Trapping front when capture depletes the injected current

Electrons enter an insulating film through the plane x = 0 and move toward larger x. Empty traps remove some of them on the way, so deep traps receive a smaller flux than shallow ones. The aim is to find the filled-trap density n(x,t) and the flux J(x,t) together. Pause at each line marked "Predict" and write down an answer before reading on.

1. Premises and conventions

J is a particle flux: the number of electrons crossing unit area per unit time, counted positive toward +x. The magnitude of the electric current density is qJ, where q is the elementary charge.

The derivation uses these premises.

(a) All quantities depend on the depth x and the time t alone, and electrons move only toward +x.

(b) The traps have a uniform density N per unit volume. Each holds at most one electron, and all are empty at t = 0.

(c) An empty trap exposed to the flux J captures at the rate σJ. This defines the capture cross section σ, which is taken as constant in depth and time, even while the trapped charge changes the field.

(d) A captured electron stays captured.

(e) Capture is the only loss of mobile electrons, and changes in the number of mobile electrons stored in the film are left out of the balance.

(f) The flux entering at x = 0 is a prescribed J₀(t) > 0. The injected number per unit area up to time t is N_inj = ∫₀ᵗ J₀(t′) dt′.

2. Two balances

Take a thin slab between x and x + dx.

Predict: how many electrons per unit area and time does this slab capture?

The slab contains (N − n) dx empty traps per unit area, and each captures at the rate σJ. The answer is σJ(N − n) dx. By premise (d), each capture raises the number of filled traps by one and nothing lowers it, so

∂n/∂t = σJ(N − n).   (1)

Now count the mobile electrons. The flux J(x) enters the slab and J(x + dx) leaves it. By premise (e), the difference is what the slab captures. Dividing by dx gives

∂J/∂x = −σ(N − n)J.   (2)

The two equations are coupled: the flux fills the traps, and the empty traps weaken the flux. Their right-hand sides are equal and opposite, so

∂n/∂t = −∂J/∂x.   (3)

Equation (3) says that every electron missing from the flux is found in a trap.

3. Variables without units

Predict: which combination of σ, N and x measures depth naturally, and which combination measures the injected dose?

If all traps were empty, equation (2) would read ∂J/∂x = −σNJ, and the flux would fall by a factor e over the length 1/(σN). Depth is therefore measured by

ξ = σNx.

At the entrance, equation (1) contains the known flux J₀, and σJ₀ dt is the increment of σN_inj. The dose is therefore measured by

s = σN_inj.

Because J₀ > 0, s rises steadily with t and can replace it as the time variable, even when J₀ varies. Define also

u = (N − n)/N, the empty fraction,
y = J/J₀, the surviving fraction of the flux.

For equation (1), use ∂n/∂t = −N ∂u/∂t and ∂/∂t = σJ₀ ∂/∂s. For equation (2), use ∂/∂x = σN ∂/∂ξ. After cancelling the common factors,

∂u/∂s = −uy,   (4)
∂y/∂ξ = −uy.   (5)

The conditions at the edges are

u(ξ,0) = 1, because all traps start empty,
y(0,s) = 1, because the entrance flux is J₀.

No parameter is left in the equations. Within these premises, films with different σ and N share one solution in ξ and s.

4. One function in place of two

Equations (4) and (5) are nonlinear, since each contains the product uy. Their right-hand sides are the same, however, so

∂u/∂s = ∂y/∂ξ.   (6)

Predict: what does an equality of this kind suggest about u and y?

It suggests that they are the two partial derivatives of a single function. To show this, construct the function:

Φ(ξ,s) = s + ∫₀^ξ u(ξ′,s) dξ′.   (7)

The integral is σ times the number of empty traps per unit area between the entrance and the depth x. Differentiating (7) with respect to ξ gives

∂Φ/∂ξ = u.   (8)

Next differentiate with respect to s. For a smooth solution the derivative may be taken under the integral, and (6) then lets the integration be carried out:

∂Φ/∂s = 1 + ∫₀^ξ (∂u/∂s) dξ′
      = 1 + ∫₀^ξ (∂y/∂ξ′) dξ′
      = 1 + y(ξ,s) − y(0,s).

The entrance condition y(0,s) = 1 cancels the first term, leaving

∂Φ/∂s = y.   (9)

Put (8) and (9) into (4). The pair of equations becomes one:

∂²Φ/∂s∂ξ = −(∂Φ/∂ξ)(∂Φ/∂s).   (10)

5. Removing the nonlinearity

Predict: which function of Φ has a mixed derivative that contains both sides of (10)?

Try the exponential, W = e^Φ. Its first derivative in ξ is

∂W/∂ξ = W ∂Φ/∂ξ.

Differentiate this with respect to s by the product rule:

∂²W/∂s∂ξ = W [(∂Φ/∂s)(∂Φ/∂ξ) + ∂²Φ/∂s∂ξ].

By (10) the bracket is zero. Hence

∂²W/∂s∂ξ = 0.   (11)

The nonlinear problem has become a linear one that can be integrated directly.

6. Integrating with the edge conditions

Equation (11) states that ∂W/∂ξ does not change with s. It can therefore be evaluated at s = 0.

Predict: what is W at s = 0?

There u = 1 at all depths, so (7) gives Φ(ξ,0) = ξ and W(ξ,0) = e^ξ. Its derivative is e^ξ, and therefore at every dose

∂W/∂ξ = e^ξ.

Integrate from the entrance to ξ:

W(ξ,s) = W(0,s) + e^ξ − 1.

At the entrance the integral in (7) vanishes, so Φ(0,s) = s and W(0,s) = e^s. This gives

W = e^s + e^ξ − 1.   (12)

Since Φ = ln W, equations (8) and (9) now yield both unknowns:

u = (∂W/∂ξ)/W = e^ξ/W,
y = (∂W/∂s)/W = e^s/W.

With n/N = 1 − u, and with the original variables restored, the result is

n/N = (e^s − 1)/(e^s − 1 + e^(σNx)),   (13)

J/J₀ = e^s/(e^s − 1 + e^(σNx)),   s = σN_inj.   (14)

Each step followed from the premises, so a smooth solution must have this form. Conversely, direct substitution confirms it: from u = e^ξ/W one finds ∂u/∂s = −e^ξe^s/W² = −uy, and from y = e^s/W one finds ∂y/∂ξ = −e^se^ξ/W² = −uy.

7. Checks at the edges

Predict: what should the filling be at x = 0, where the flux is never depleted?

With J = J₀, equation (1) is first-order filling, with the solution n/N = 1 − e^(−s). Setting x = 0 in (13) gives (e^s − 1)/e^s, which is the same.

Predict: what should the flux look like at the first moment?

All traps are empty, so the flux should decay as e^(−σNx). Setting s = 0 in (14) gives this decay. The first electrons are therefore deposited in an exponential profile: the derivative of n/N with respect to s at s = 0 is e^(−σNx).

Dividing (13) by (14) gives one more relation:

n/N = (1 − e^(−s)) J/J₀.   (15)

At a given dose, the filled fraction and the surviving flux have the same shape in depth. As s grows, the factor between them tends to 1.

8. Where is the front, and how wide is it?

For s > 0, divide the numerator and denominator of (13) by e^s − 1:

n/N = 1/(1 + e^(ξ − ξ_h)),   ξ_h = ln(e^s − 1).   (16)

The dose enters through ξ_h alone.

Predict: what happens to the profile as more charge is injected?

It shifts to greater depth without changing its shape. The plane x = 0 cuts off the part of the curve that would lie at negative depth.

Half of the traps are filled where ξ = ξ_h, that is, at

x_h = ln(e^s − 1)/(σN).   (17)

This point lies inside the insulator when e^s − 1 > 0 has grown beyond 1, so when s > ln 2. At a smaller dose even the traps at the entrance are less than half filled.

To compare x_h with the injected number, write e^s − 1 = e^s(1 − e^(−s)). Then

x_h = N_inj/N + ln(1 − e^(−s))/(σN).   (18)

The logarithm is negative and tends to zero as s grows. The half-filling point thus lies behind N_inj/N and approaches it at large dose.

The depth N_inj/N also has a meaning at every dose.

Predict: how many electrons are trapped in total if the insulator extends to infinite depth?

An antiderivative of (16) in ξ is −ln(1 + (e^s − 1)e^(−ξ)). It is zero at infinite depth and −s at ξ = 0, so

∫₀^∞ (n/N) dξ = s,   or   ∫₀^∞ n dx = N_inj.

All injected electrons are trapped. A completely filled layer of thickness N_inj/N would hold the same number, so N_inj/N is the position of the equivalent sharp front.

The speed of the half-filling point follows from (17). Since dξ_h/ds = 1/(1 − e^(−s)) and ds/dt = σJ₀,

dx_h/dt = (J₀/N)/(1 − e^(−s)).   (19)

At large s this tends to J₀/N: to advance by dx, the front must fill N dx traps per unit area.

For the width, look at (16) again. Far ahead of the front, where ξ − ξ_h is large, n/N approaches e^(−(ξ − ξ_h)). The leading edge decays over the length

w = 1/(σN).   (20)

This is the width scale of the front, and it does not depend on the dose. The distance between two chosen filling levels is a multiple of it. The filling is 9/10 where e^(ξ − ξ_h) = 1/9, and 1/10 where e^(ξ − ξ_h) = 9. These points are separated by

Δx = 2 ln 9/(σN),   (21)

which is 4.39 times w. Both points lie at positive depth when ξ_h > ln 9, so when s > ln 10.

9. A film of finite thickness

Let the film end at x = d, where an electrode collects the remaining flux. Write L = σNd.

Predict: must the solution be changed because the film ends?

No. Electrons move only toward +x, so the conditions at a given depth depend on the layers before it. Equations (13) and (14) hold for 0 ≤ x ≤ d.

The number trapped per unit area is N_tr = ∫₀^d n dx. Since n/N = 1 − u and the integral of u is Φ − s by (7),

σN_tr = L − [Φ(L,s) − s] = s + L − ln(e^s + e^L − 1).   (22)

The flux leaving the film, from (14), is J(d)/J₀ = e^s/(e^s − 1 + e^L).

Predict: at what dose has the exit flux risen to half the injected flux?

Setting the fraction to 1/2 gives 2e^s = e^s − 1 + e^L, and hence

s_half = ln(e^L − 1).   (23)

For this dose to be positive, L must exceed ln 2. In a thinner film more than half of the flux passes from the start.

10. Numerical illustration: a model film of Si-rich SiO₂

Consider a model film of Si-rich SiO₂ in which the excess silicon is represented by uniformly distributed one-electron traps. The film is 200 nm thick. A constant current density of magnitude 5 × 10⁻⁸ A/cm² is injected for 20 s. The trap density, 5 × 10¹⁷ cm⁻³, and the capture cross section, 10⁻¹² cm², are assumed. The results below belong to this model.

Step 1, the dose. The injected number is the current density times the time, divided by q:

N_inj = 6.24 × 10¹² cm⁻²,   s = σN_inj = 6.24.

Step 2, the length scale.

w = 1/(σN) = 20.0 nm,   L = d/w = 10.0.

Predict: has the front reached the far side of the film?

Step 3, the front. The equivalent sharp front is at N_inj/N = 125 nm, inside the film. By (18), the half-filling point lies 0.039 nm behind it. The filling falls from 9/10 to 1/10 over Δx = 87.9 nm, and both of these points are also inside the film.

Depth x is varied across the film in the plot of n/N from (13), with one curve for each of the injection times 5, 10, 20 and 30 s. The current density is held at 5 × 10⁻⁸ A/cm², the trap density at 5 × 10¹⁷ cm⁻³ and the capture cross section at 10⁻¹² cm². The front moves deeper as injection continues while keeping its shape, and the entrance plane cuts off more of it at the earlier times.

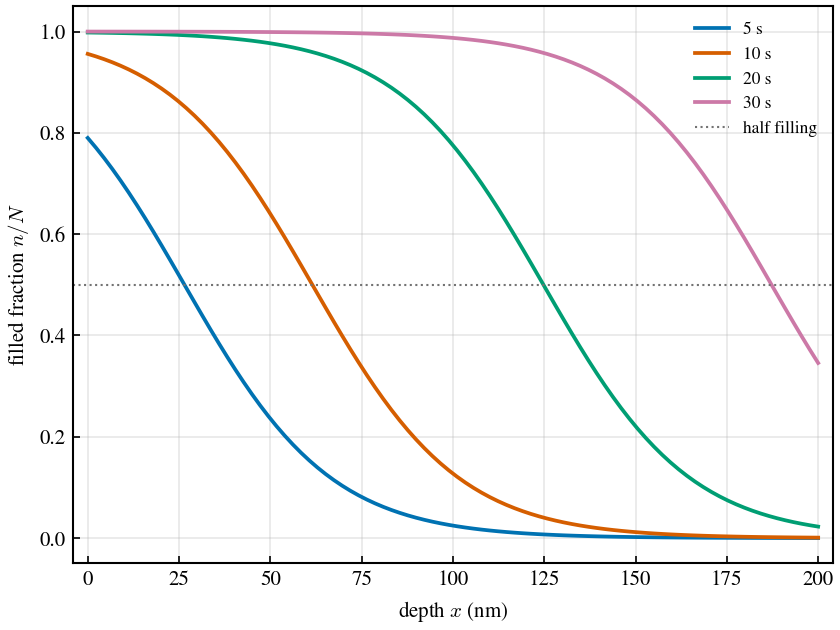

Step 4, the profile from (13) and (14).

x/d = 0:    n/N = 0.998,   J/J₀ = 1.000
x/d = 1/4:  n/N = 0.977,   J/J₀ = 0.979
x/d = 1/2:  n/N = 0.775,   J/J₀ = 0.777
x/d = 3/4:  n/N = 0.221,   J/J₀ = 0.221
x/d = 1:    n/N = 0.023,   J/J₀ = 0.023

The two columns are close to each other, as (15) requires for a factor 1 − e^(−s) equal to 0.9981.

Step 5, the electron count. Equation (22) gives N_tr = 6.22 × 10¹² cm⁻², which is a fraction 0.9963 of the injected electrons.

Predict: what would the count be if depletion of the flux were ignored?

Every depth would then fill as the entrance does, and the trapped number would be Nd(1 − e^(−s)) = 9.98 × 10¹² cm⁻². This is more than the number of electrons injected, so uniform filling contradicts the electron balance in this film.

Step 6, breakthrough. If the same injection continues, (23) gives the time at which the exit flux reaches half the injected flux. With s = σJ₀t,

t_half = ln(e^L − 1)/(σJ₀) = 32.0 s,

counted from the start of injection.